\section*{Leakage through a resistive shield, grounded at one end or at both}

\textbf{Student.} A shield wire stands between an aggressor and a victim, and it is tied to ground. Its potential is then zero, so how can the victim receive anything?

\textbf{Lecturer.} The potential is zero where the wire is tied. Elsewhere the current that the aggressor drives into the shield must flow through the shield's own resistance to reach ground, and that raises the potential. Let us fix the premises.
\begin{itemize}
\item The shield runs from $x=0$ to $x=L$, is ohmic, and has resistance $r$ per length. Inductance is left out of the model.
\item Per length, the shield has capacitance $c$ to the aggressor, $c_s$ to the victim and $c_0$ to conductors at fixed potential. All are uniform along $x$.
\item The aggressor has the same potential $V_a(t)$ at every $x$. It is at rest until $t=0$ and then rises with constant slope $S=dV_a/dt$.
\item The victim is floating and equipotential. It has capacitance $c_s$ per length to the shield and $c_g$ per length to conductors at fixed potential, and none directly to the aggressor.
\item Every ground connection is ideal and stays at zero.
\end{itemize}
The symbols $V_a$, $u(x,t)$ for the shield and $v(t)$ for the victim denote changes of potential from the state at rest.

\textbf{Student.} Then start with the charge on the shield.

\textbf{Lecturer.} Its change per length is
\begin{equation}
q=c\,(u-V_a)+c_s\,(u-v)+c_0\,u .
\end{equation}
Count the current $I$ as positive towards larger $x$. Ohm's law gives $I=-(1/r)\,\partial u/\partial x$, and conservation of charge gives $\partial q/\partial t=-\partial I/\partial x$. Together,
\begin{equation}
\frac{1}{r}\frac{\partial^2u}{\partial x^2}
=C\,\frac{\partial u}{\partial t}-c_s\frac{dv}{dt}-cS,
\qquad C=c+c_s+c_0 .
\label{eq:full}
\end{equation}

\textbf{Student.} That contains three capacitances. Why should the shield's rise depend on $c$ alone?

\textbf{Lecturer.} Because we first ask for the steady state under the ramp, in which $u$ and $v$ no longer change. A capacitor between two constant potentials carries no current, so $c_s$ and $c_0$ drop out. The aggressor still moves, so $c$ stays. Writing $U(x)$ for the steady profile, we have
\begin{equation}
\frac{d^2U}{dx^2}=-rcS .
\label{eq:steady}
\end{equation}

\textbf{Student.} I will ask later whether that state is reached. What does it look like with one ground?

\textbf{Lecturer.} Put the ground at $x=0$ and leave the other end open. Then $U(0)=0$, and no current leaves at $x=L$, so $U'(L)=0$. One integration of \eqref{eq:steady} gives $U'=rcS(L-x)$, and a second gives
\begin{equation}
U_1(x)=rcS\left(Lx-\frac{x^2}{2}\right).
\end{equation}
Its average over the length is
\begin{equation}
\overline{U}_1=\frac{1}{L}\int_0^L U_1\,dx
=rcS\left(\frac{L^2}{2}-\frac{L^2}{6}\right)
=\frac{rcSL^2}{3}.
\label{eq:one}
\end{equation}

\textbf{Student.} Now ground the far end as well. That offers two ways out instead of one. Shouldn't the rise fall by a factor of two?

\textbf{Lecturer.} Solve it first. The conditions are $U(0)=U(L)=0$, and the solution of \eqref{eq:steady} is
\begin{equation}
U_2(x)=\frac{rcS}{2}\,x\,(L-x),
\end{equation}
with the average
\begin{equation}
\overline{U}_2=\frac{rcS}{2}\left(\frac{L^2}{2}-\frac{L^2}{3}\right)
=\frac{rcSL^2}{12}=\frac{\overline{U}_1}{4}.
\label{eq:two}
\end{equation}
Your argument counts one of two halvings. The profile $U_2$ is symmetric about the midpoint, so its slope vanishes there and no current crosses. Each half is therefore a shield of length $L/2$ with one ground and one open end. It collects half the current, and it carries that current through half the resistance. Replacing $L$ by $L/2$ in \eqref{eq:one} gives the factor $1/4$.

With one ground the steady potential climbs all the way to the open end, whereas with two it peaks at the midpoint and returns to zero. The plot shows both profiles in units of $rcSL^2$, for the same $r$, $c$, $S$ and $L$, and the horizontal lines mark their averages.

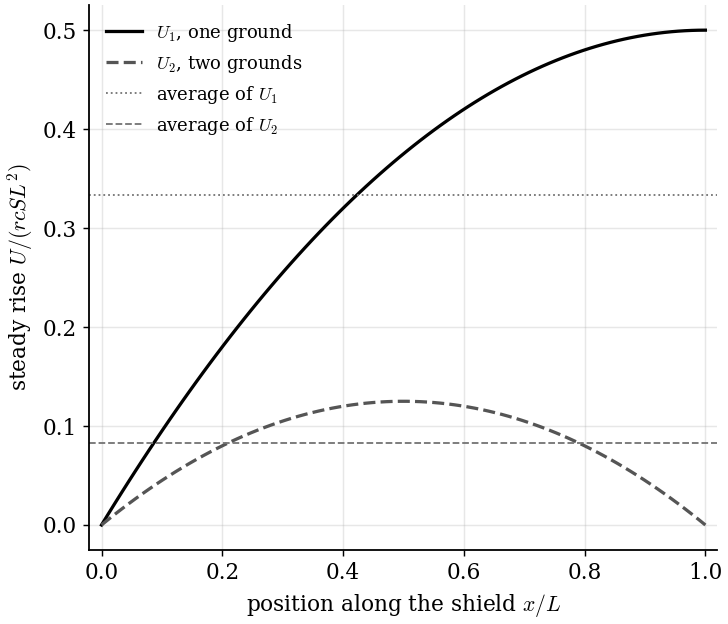

\textbf{Student.} Fine for the average. But the victim also runs past the worst spot of the shield. Shouldn't it respond to the peak?

\textbf{Lecturer.} The victim has one potential and a fixed total charge, so the whole length decides. Its change of charge is zero:
\begin{equation}
\int_0^L\left[c_s\,(v-u)+c_g\,v\right]dx=0 .
\end{equation}
Since $v$ does not depend on $x$, this becomes $(c_s+c_g)Lv=c_sL\,\overline{u}$, where $\overline{u}$ is the average of $u$ over the length. Hence
\begin{equation}
v=\kappa\,\overline{u},\qquad \kappa=\frac{c_s}{c_s+c_g}.
\label{eq:victim}
\end{equation}
The factor $\kappa$ is the fraction of the victim's capacitance that goes to the shield. In the steady state,
\begin{equation}
v_1=\kappa\,\frac{rcSL^2}{3},\qquad
v_2=\kappa\,\frac{rcSL^2}{12}.
\label{eq:result}
\end{equation}

\textbf{Student.} Where did you use that the aggressor has no direct capacitance to the victim?

\textbf{Lecturer.} In the charge balance. A direct capacitance $c_d$ per length would add $c_d(v-V_a)$ to the integrand. The victim would then receive a part proportional to $V_a$, which keeps growing during the ramp, and \eqref{eq:result} would not be its whole response.

\textbf{Student.} Now my postponed objection. The aggressor has a finite swing, so the ramp ends. Who says that the shield gets to its steady profile in time?

\textbf{Lecturer.} We can bound the deviation. Equation \eqref{eq:victim} holds at every moment, so $dv/dt=\kappa\,d\overline{u}/dt$. Put $w=u-U$ and subtract \eqref{eq:steady}, divided by $r$, from \eqref{eq:full}:
\begin{equation}
C\,\frac{\partial w}{\partial t}-\kappa c_s\frac{d\overline{w}}{dt}
=\frac{1}{r}\frac{\partial^2w}{\partial x^2}.
\end{equation}
Multiply by $2w$ and integrate over the length. At each end either $w$ or $\partial w/\partial x$ vanishes, so integration by parts leaves no boundary term:
\begin{equation}
\frac{dE}{dt}=-\frac{2}{r}\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx,
\qquad
E=C\int_0^Lw^2\,dx-\kappa c_sL\,\overline{w}^{\,2}.
\label{eq:energy}
\end{equation}

\textbf{Student.} The second term of $E$ is negative. Can $E$ still control $w$?

\textbf{Lecturer.} Yes. The Cauchy--Schwarz inequality gives $L\overline{w}^{\,2}\le\int_0^L w^2dx$, so
\begin{equation}
(C-\kappa c_s)\int_0^Lw^2\,dx\;\le\;E\;\le\;C\int_0^Lw^2\,dx .
\label{eq:sandwich}
\end{equation}
The factor on the left is positive, because $\kappa\le1$ makes it at least $c+c_0$.

For the right side of \eqref{eq:energy}, expand $w$ in the sine functions that obey the end conditions. They form a complete orthogonal set, and so do their derivatives form an orthogonal set. The smallest wave number is $k=\pi/(2L)$ for one ground and $k=\pi/L$ for two. Each term contributes to $\int(\partial w/\partial x)^2dx$ its squared wave number times its contribution to $\int w^2dx$, hence
\begin{equation}
\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx\ge k^2\int_0^Lw^2\,dx\ge\frac{k^2}{C}\,E .
\end{equation}
It follows that $dE/dt\le-2E/\tau$ with $\tau=rC/k^2$, and therefore $E(t)\le E(0)\,e^{-2t/\tau}$. The two time constants are
\begin{equation}
\tau_1=\frac{4rCL^2}{\pi^2},\qquad \tau_2=\frac{rCL^2}{\pi^2}.
\end{equation}

\textbf{Student.} That bounds $E$. I want the error of the victim's potential.

\textbf{Lecturer.} At $t=0$ the shield is at rest, so $w=-U$. For both ways of grounding, integration of the squared profile gives
\begin{equation}
\frac{1}{L}\int_0^LU^2\,dx=\frac{6}{5}\,\overline{U}^{\,2}.
\end{equation}
Combine this with \eqref{eq:sandwich} at times $0$ and $t$, and with Cauchy--Schwarz for $\overline{w}$. Since $v$ is $\kappa$ times the average, its relative deviation is that of the average:
\begin{equation}
\frac{|v(t)-\kappa\overline{U}|}{\kappa\overline{U}}
=\frac{|\overline{w}(t)|}{\overline{U}}
\le\sqrt{\frac{6\,C}{5\,(C-\kappa c_s)}}\;e^{-t/\tau}.
\label{eq:bound}
\end{equation}
A ramp that lasts many times $\tau$ thus brings the victim to \eqref{eq:result}.

\textbf{Student.} Then show me a case, and check the duration in it.

\textbf{Lecturer.} Take a model of a copper shield, 500 $\mu$m long. We assume a width of 40 nm, a height of 80 nm and an effective resistivity of 40 $\Omega\,$nm. With a rectangular cross-section, the resistance per length is the resistivity divided by width times height:
\begin{equation}
r=12.5\ \Omega/\mu\mathrm{m}.
\end{equation}
We also assume the capacitances per length $c=0.08$, $c_s=0.08$, $c_0=0.04$ and $c_g=0.12$, all in fF/$\mu$m. They give $C=0.200$ fF/$\mu$m and $\kappa=0.400$. The aggressor rises by 0.8 V in 2 ns, so $S=0.400$ V/ns.

\textbf{Student.} First the duration.

\textbf{Lecturer.} The slower case is the single ground, with $\tau_1=0.253$ ns. At the end of the ramp, \eqref{eq:bound} limits the relative deviation to 0.045\,\%. Since $\tau_2<\tau_1$, the same limit covers the shield with two grounds. The steady formulas then give:
\begin{center}
\begin{tabular}{lcc}
 & one ground & two grounds\\
\hline
average rise of the shield (mV) & 33.3 & 8.33\\
rise of the victim (mV) & 13.3 & 3.33
\end{tabular}
\end{center}
These values belong to the model with its assumed parameters. In it, the second ground lowers the victim's steady rise from 13.3 mV to 3.33 mV, a factor of 4.0.